## Forward amplitude and small-angle crossover for K⁺ + O₂

### Problem

A K⁺ ion of mass 39 amu crosses O₂ process gas and collides with a molecule of mass 32 amu at a centre-of-mass energy $E$ = 1 eV. Model the molecule as a structureless, isotropically polarizable particle with an assumed polarizability volume $\alpha$ = 1.6 Å³. The energy of the induced dipole in the field of the ion is

$$V(r)=-\frac{C}{r^{s}},\qquad s=4,\qquad C=\frac{\alpha e^2}{8\pi\varepsilon_0}.$$

Use this potential and the eikonal approximation at all impact parameters; the numerical results belong to this model. Angles and cross sections refer to the centre-of-mass frame. The reduced mass is $\mu$, the relative speed is $v$, the wave number is $k=\mu v/\hbar$, and the scattered wave is $f(\theta)e^{ikr}/r$.

1. For $C>0$ and general $s>3$, find $f(0)$ and the total cross section $Q$. Express the forward differential cross section through $Q$.
2. Derive the classical small-angle law and the condition under which the eikonal amplitude reproduces it.
3. Evaluate $Q$, $f(0)$, the forward cross section and the crossover angle for the model.
4. Follow the cross section through the crossover and check the premises.

### Solution

**The eikonal amplitude.** Take $z$ along the incident direction, let $b$ be the distance from that axis, and write $\psi=e^{ikz}\phi$. The premises are $kb\gg1$, $|V|\ll E$, $\theta\ll1$ and $k\theta^2b/2\ll1$. Dropping $\nabla^2\phi$ from the Schrödinger equation leaves $i\hbar v\,\partial_z\phi=V\phi$. Thus $\phi$ changes from 1 ahead of the target to $e^{i\chi(b)}$ behind it, where

$$\chi(b)=-\frac{1}{\hbar v}\int_{-\infty}^{\infty}V\!\left(\sqrt{b^2+z^2}\right)dz .$$

The amplitude for the final wave vector $\mathbf k'$ is

$$f=-\frac{\mu}{2\pi\hbar^2}\int e^{-i\mathbf k'\cdot\mathbf r}\,V\psi\,d^3r .$$

By the last premise we drop the longitudinal wave-vector transfer $k\theta^2/2$ and keep the transverse one, $q=k\theta$. The $z$ integral of $V\phi$ is $i\hbar v(e^{i\chi}-1)$ and the azimuthal integral gives $2\pi J_0(qb)$, so

$$f(\theta)=-ik\int_0^\infty J_0(qb)\left[e^{i\chi(b)}-1\right]b\,db. \tag{1}$$

For the power law, the substitution $z=bt$ gives

$$\chi(b)=\left(\frac ab\right)^{s-1},\qquad a^{s-1}=\frac{I_sC}{\hbar v},\qquad I_s=\int_{-\infty}^{\infty}\frac{dt}{(1+t^2)^{s/2}}=\frac{\sqrt\pi\,\Gamma\!\left(\frac{s-1}{2}\right)}{\Gamma\!\left(\frac s2\right)}. \tag{2}$$

The length $a$ is the impact parameter at which the phase is one radian.

**1. Forward scattering.** Put $p=2/(s-1)$, so that $b^2=a^2\chi^{-p}$, and use $\chi$ as the variable in (1) at $q=0$:

$$f(0)=-\frac{ika^2p}{2}\int_0^\infty\chi^{-p-1}\left(e^{i\chi}-1\right)d\chi=\frac{ka^2}{2}\int_0^\infty\chi^{-p}e^{i\chi}\,d\chi .$$

The second form follows by parts. The boundary terms vanish for $0<p<1$, which is the condition $s>3$. Rotating the path onto the positive imaginary axis turns the last integral into $\Gamma(1-p)\,e^{i\pi(1-p)/2}$, and therefore

$$f(0)=\frac{ka^2}{2}\,\Gamma\!\left(\frac{s-3}{s-1}\right)\left[\sin\frac{\pi}{s-1}+i\cos\frac{\pi}{s-1}\right]. \tag{3}$$

The optical theorem, $Q=(4\pi/k)\operatorname{Im}f(0)$, gives

$$Q=2\pi a^2\,\Gamma\!\left(\frac{s-3}{s-1}\right)\cos\frac{\pi}{s-1}. \tag{4}$$

The phase of (3) is independent of the energy and of the strength $C$:

$$\frac{\operatorname{Re}f(0)}{\operatorname{Im}f(0)}=\tan\frac{\pi}{s-1},\qquad \frac{d\sigma}{d\Omega}(0)=|f(0)|^2=\left(\frac{kQ}{4\pi}\right)^2\sec^2\frac{\pi}{s-1}. \tag{5}$$

For repulsion of the same strength, $\chi\to-\chi$ in (1) sends $f\to-f^*$. The ratio changes sign and the cross sections are unchanged.

**2. The classical law.** Along a straight path the transverse impulse has magnitude $\hbar|\chi'(b)|$. The impact parameter $b_\theta$ that produces the deflection $\theta$ therefore obeys

$$\theta=\frac{|\chi'(b_\theta)|}{k}=\frac{(s-1)\,a^{s-1}}{k\,b_\theta^{\,s}} .$$

Dividing the annulus $2\pi b_\theta|db_\theta|$ by the solid angle $2\pi\theta\,d\theta$, and using $\hbar kv=2E$, we find

$$\left(\frac{d\sigma}{d\Omega}\right)_{\rm cl}=\frac{b_\theta^2}{s\,\theta^2}=\frac1s\left[\frac{(s-1)I_sC}{2E}\right]^{2/s}\theta^{-2-2/s}. \tag{6}$$

The angular dependence is $\theta^{-5/2}$ for $s=4$ and $\theta^{-7/3}$ for $s=6$.

To recover (6) from (1), replace $J_0(qb)$ by its large-argument form $(2\pi qb)^{-1/2}\left[e^{i(qb-\pi/4)}+e^{-i(qb-\pi/4)}\right]$. Of the resulting terms, the one with phase $\Phi=\chi+qb$ has a stationary point on the positive real axis. It lies at $b=b_\theta$, where $\Phi''=sq/b_\theta$. The method of stationary phase gives

$$|f|\simeq\frac{kb_\theta}{\sqrt{2\pi qb_\theta}}\sqrt{\frac{2\pi b_\theta}{sq}}=\frac{b_\theta}{\theta\sqrt s},$$

whose square is (6). Both the form used for $J_0$ and the requirement that the stationary region, of width $(b_\theta/sq)^{1/2}$, be narrow compared with $b_\theta$ call for

$$qb_\theta=(s-1)^{1/s}\,(ka\theta)^{1-1/s}\gg1 .$$

The condition is thus $ka\theta\gg1$. Eliminating $a$ by (4), we can write it as

$$\theta\gg\theta_0\equiv\frac{1}{k\sqrt{Q/2\pi}}, \tag{7}$$

since $ka\theta_0$ is a number of order one: 0.864 for $s=4$ and 0.911 for $s=6$. As $\theta\to0$ the law (6) diverges, whereas (1) tends to the finite value (3).

**3. Numbers for $s=4$.** Here $I_4=\pi/2$, and (2)–(5) become

$$a=\left(\frac{\pi C}{2\hbar v}\right)^{1/3},\quad Q=\pi\,\Gamma(\tfrac13)\,a^2,\quad f(0)=\frac{kQ}{4\pi}\left(\sqrt3+i\right),\quad \frac{d\sigma}{d\Omega}(0)=4\left(\frac{kQ}{4\pi}\right)^2 .$$

The real part supplies three quarters of the forward cross section. The data give:

| Quantity | Value |
|---|---|
| $\mu$ | 17.6 amu |
| $v=\sqrt{2E/\mu}$ | 3310 m/s |
| $k$ | 91.7 Å⁻¹ |
| $\hbar v$ | 0.0218 eV Å |
| $C$ | 11.5 eV Å⁴ |
| $a$ | 9.40 Å |
| $Q$ | 743 Å² |
| $\operatorname{Re}f(0)$ | 9390 Å |
| $\operatorname{Im}f(0)$ | 5420 Å |
| $d\sigma/d\Omega$ at $\theta=0$ | 1.18 × 10⁸ Å²/sr |

With $\sqrt{Q/2\pi}$ = 10.9 Å, the crossover angle (7) is $\theta_0$ = 1.00 mrad.

**4. Through the crossover.** In the variables $u=b/a$ and $x=ka\theta$, equations (1) and (6) read

$$f=ka^2F(x),\qquad F(x)=-i\int_0^\infty J_0(xu)\left(e^{i/u^3}-1\right)u\,du,\qquad |F|^2_{\rm cl}=\frac{\sqrt3}{4}\,x^{-5/2}. \tag{8}$$

The scales are $ka$ = 862 and $k^2a^4$ = 6.56 × 10⁷ Å². The classical curve reaches the forward value $|F(0)|^2=\Gamma(\tfrac13)^2/4$ at

$$x_c=\left[\frac{\sqrt3}{\Gamma(\tfrac13)^2}\right]^{2/5}.$$

This gives $x_c$ = 0.566, or an angle of 0.657 mrad, which is 0.655 times $\theta_0$.

For the behaviour at small $x$, set $y=xu$ in $F(x)-F(0)$. The inequality $|e^{i\chi}-1|\le\chi$ allows the limit to be taken under the integral:

$$\lim_{x\to0^+}\frac{F(x)-F(0)}{x}=\int_0^\infty\frac{J_0(y)-1}{y^2}\,dy=-1 .$$

The cross section therefore leaves its forward value linearly in the angle,

$$\frac{d\sigma}{d\Omega}=\frac{d\sigma}{d\Omega}(0)\left[1-\frac{2\sqrt3}{\Gamma(\tfrac13)}\,x+o(x)\right].$$

At intermediate angles, numerical quadrature of (8) gives the following values.

| $x$ | $\theta$ (mrad) | Eikonal (Å²/sr) | Classical (Å²/sr) | Eikonal/classical |
|---|---|---|---|---|
| 1/4 | 0.290 | 8.47 × 10⁷ | 9.09 × 10⁸ | 0.09 |
| 1/2 | 0.580 | 6.03 × 10⁷ | 1.61 × 10⁸ | 0.38 |
| 1 | 1.16 | 2.97 × 10⁷ | 2.84 × 10⁷ | 1.05 |
| 2 | 2.32 | 6.73 × 10⁶ | 5.02 × 10⁶ | 1.34 |
| 4 | 4.64 | 8.33 × 10⁵ | 8.87 × 10⁵ | 0.94 |
| 8 | 9.28 | 1.56 × 10⁵ | 1.57 × 10⁵ | 1.00 |

At $x=1/4$ the classical law is too large by more than a factor of ten. The ratio then rises above one and falls below it again, so the near agreement at $x=1$ is a crossing of the two curves. At $x=8$, where $\theta/\theta_0$ = 9.26, they differ by 0.5%.

The eikonal cross section bends away from the classical line near $\theta_0$ = 1.00 mrad, as the tabulated points for $s=4$ and $E$ = 1 eV show on logarithmic axes. At smaller angles they level off toward the forward value of 1.18 × 10⁸ Å²/sr while the classical law (6) keeps rising; at larger angles they settle onto its line of slope $-5/2$.

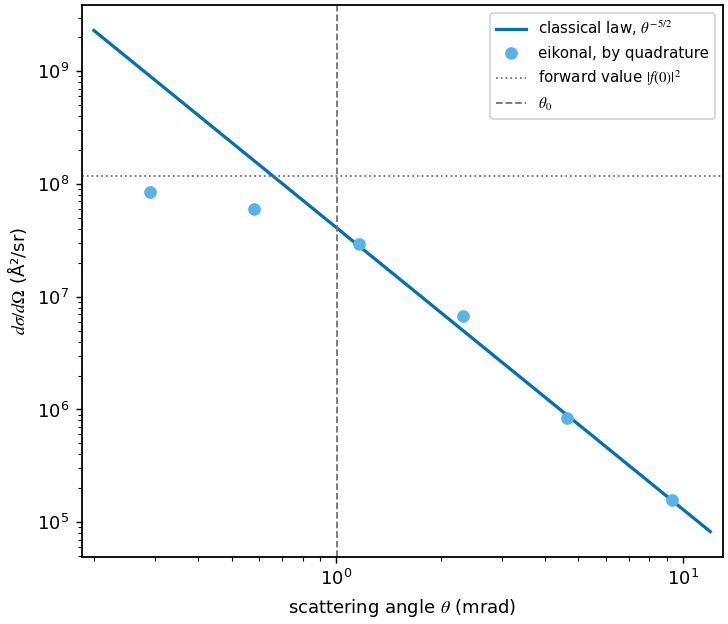

**The premises.** At $b=a$ the ratio $|V|/E$ is 0.0015. The largest tabulated angle corresponds to $b_\theta$ = 7.35 Å, where $kb_\theta$ = 674, $|V|/E$ = 0.0039 and $k\theta^2b_\theta/2$ = 0.029. The premises hold at both impact parameters.

The ratio $|V|/E$ exceeds a chosen level $\eta$ = 0.1 inside $b_c=[C/(\eta E)]^{1/4}$ = 3.28 Å. If $e^{i\chi}$ is replaced for $b<b_c$ by any function of modulus at most one, the bracket in (1) changes by at most 2 in modulus. Since $|J_0|\le1$, the amplitude changes by at most $kb_c^2$. Such a change in the close collisions alters the forward amplitude of the model by no more than 9.1% of $|f(0)|$.